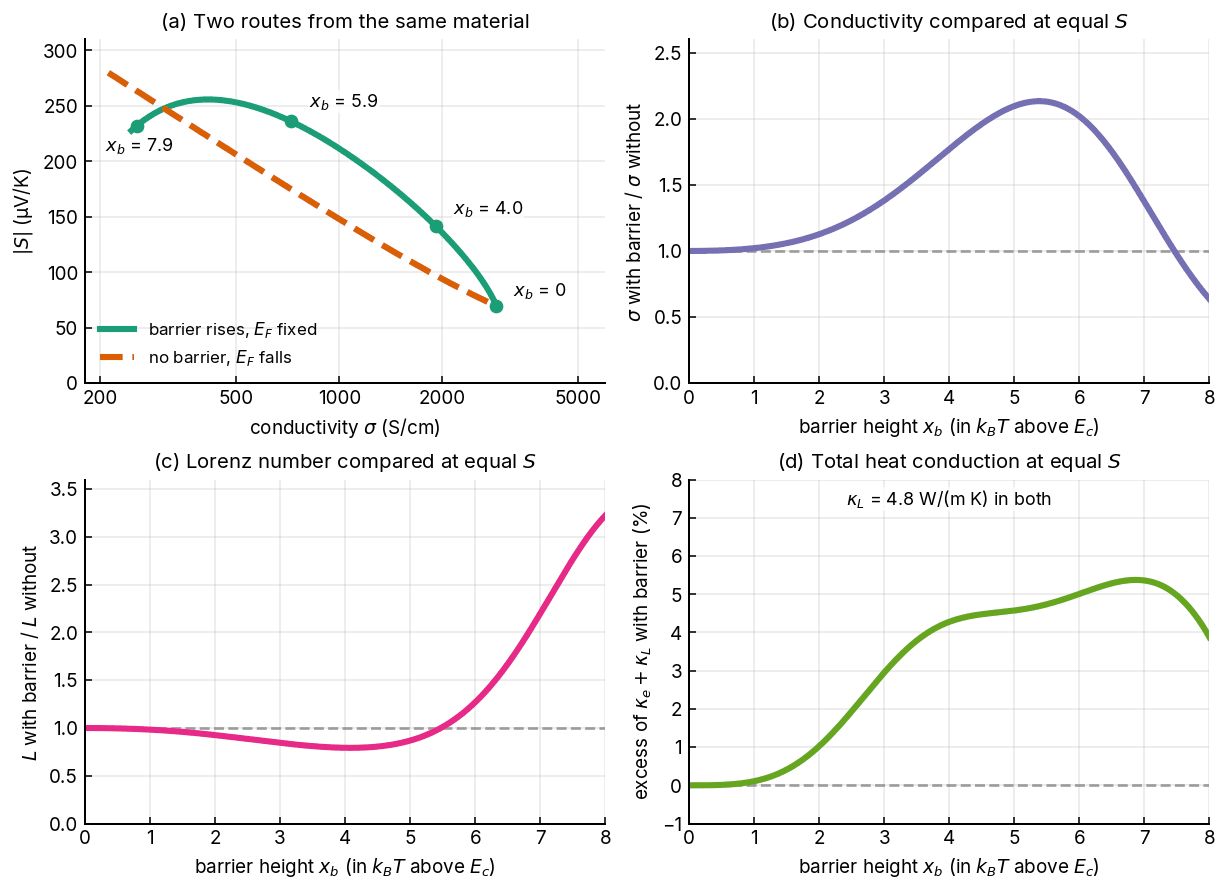

The four panels compare two ways of raising the thermopower $|S|$ of one n-type model semiconductor at 300 K. In the first, an energy barrier of height $x_b$ (in units of $k_BT$ above the band edge $E_c$) suppresses transport by slower electrons, while the Fermi level $E_F$ stays fixed in the band. In the second there is no barrier, and $E_F$ falls. The calculation uses Landauer integrals for a parabolic band with an energy-independent mean free path; 5% of the transport below the barrier survives.

**Panel (a), top left,** plots $|S|$ against conductivity $\sigma$ on a logarithmic axis. Both routes start at the lower right, at about 2900 S/cm and 70 µV/K. The dashed orange line, for falling $E_F$, climbs leftward almost straight. The solid teal curve, for the rising barrier, arches above it, with dots at $x_b$ = 0, 4.0, 5.9 and 7.9. It passes a maximum, bends down and cuts the dashed line near 310 S/cm, shortly before the last dot.

The other panels share a horizontal axis, $x_b$ from 0 to 8, and compare the routes at equal $S$.

**Panel (b), top right,** gives the conductivity ratio, with barrier to without. It leaves 1 slowly, peaks a little above 2 near $x_b$ = 5.4, and falls back through 1 near 7.5.

**Panel (c), bottom left,** gives the ratio of Lorenz numbers, $L=\kappa_e/(\sigma T)$, where $\kappa_e$ is the electronic thermal conductivity. It dips to about 0.8 near $x_b$ = 4, regains 1 near 5.5, then climbs steeply past 3.

**Panel (d), bottom right,** shows the percentage excess in total thermal conductivity with the barrier. It rises to a sloping shoulder between 4 and 5%, peaks slightly above 5% near $x_b$ = 7, and then declines. The lattice part, $\kappa_L$ = 4.8 W/(m K), is the same on both routes.

**What it means**

Near $x_b$ = 5.4, the thermal excess comes from extra conductivity, since the Lorenz numbers nearly agree. Near 7.5 the conductivities agree, and a similar excess comes from $L$. There the surviving leakage near $E_F$ and the electrons above the barrier both carry appreciable current. Their wide spread in energy raises $L$.

Now suppose a processed sample lands on the intersection in (a). Has it gained barriers or lost carriers? Its $\sigma$ and $S$ fit both explanations. The height of the intersection on the left axis is the thermopower at which a barrier-free control should be prepared.

Would thermal conductivity decide? At $x_b \approx 7.5$, panel (c) gives a Lorenz ratio of about 2.7 and panel (d) an excess of about 5%. With equal $\sigma$, the electronic part $\kappa_0$ of the control follows from

$$ (2.7-1)\,\kappa_0 = 0.05\,(4.8+\kappa_0), $$

so $\kappa_0 \approx 0.15$ W/(m K), against about 0.39 with the barrier. The difference is only about 0.25 W/(m K). Barriers that also scatter phonons could hide it by lowering $\kappa_L$ by about 5%.

A better test counts carriers without sending a direct current across the barriers. Measure the infrared plasma edge of the starting material and of the processed sample. The plasma frequency scales as $\sqrt{n/m^*}$, with $n$ the carrier density and $m^*$ the effective mass.

- **Carrier loss:** along the dashed route, $\sigma$ falls about ninefold before the intersection. For this band and mean free path, $n$ falls by more than that, because the remaining electrons are slower and each contributes more to $\sigma$. With $m^*$ unchanged, the plasma frequency should drop by more than a factor of three.
- **Filtering:** with $E_F$ and the band fixed, $n$ is unchanged. If the barriers are thin interfaces occupying little volume, the plasma frequency should stay nearly where it was.

Fit the whole reflectivity spectrum, including the lattice and interband response, so that a change in background permittivity isn't mistaken for a change in $n$. An intermediate shift would point to both processes acting together.

As an independent check, make a second sample with the same doping but a barrier near 5.4 $k_BT$, and a barrier-free control matched to its $S$. Filtering predicts roughly twice the control's conductivity; carrier loss alone predicts equality.

Cost: the calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
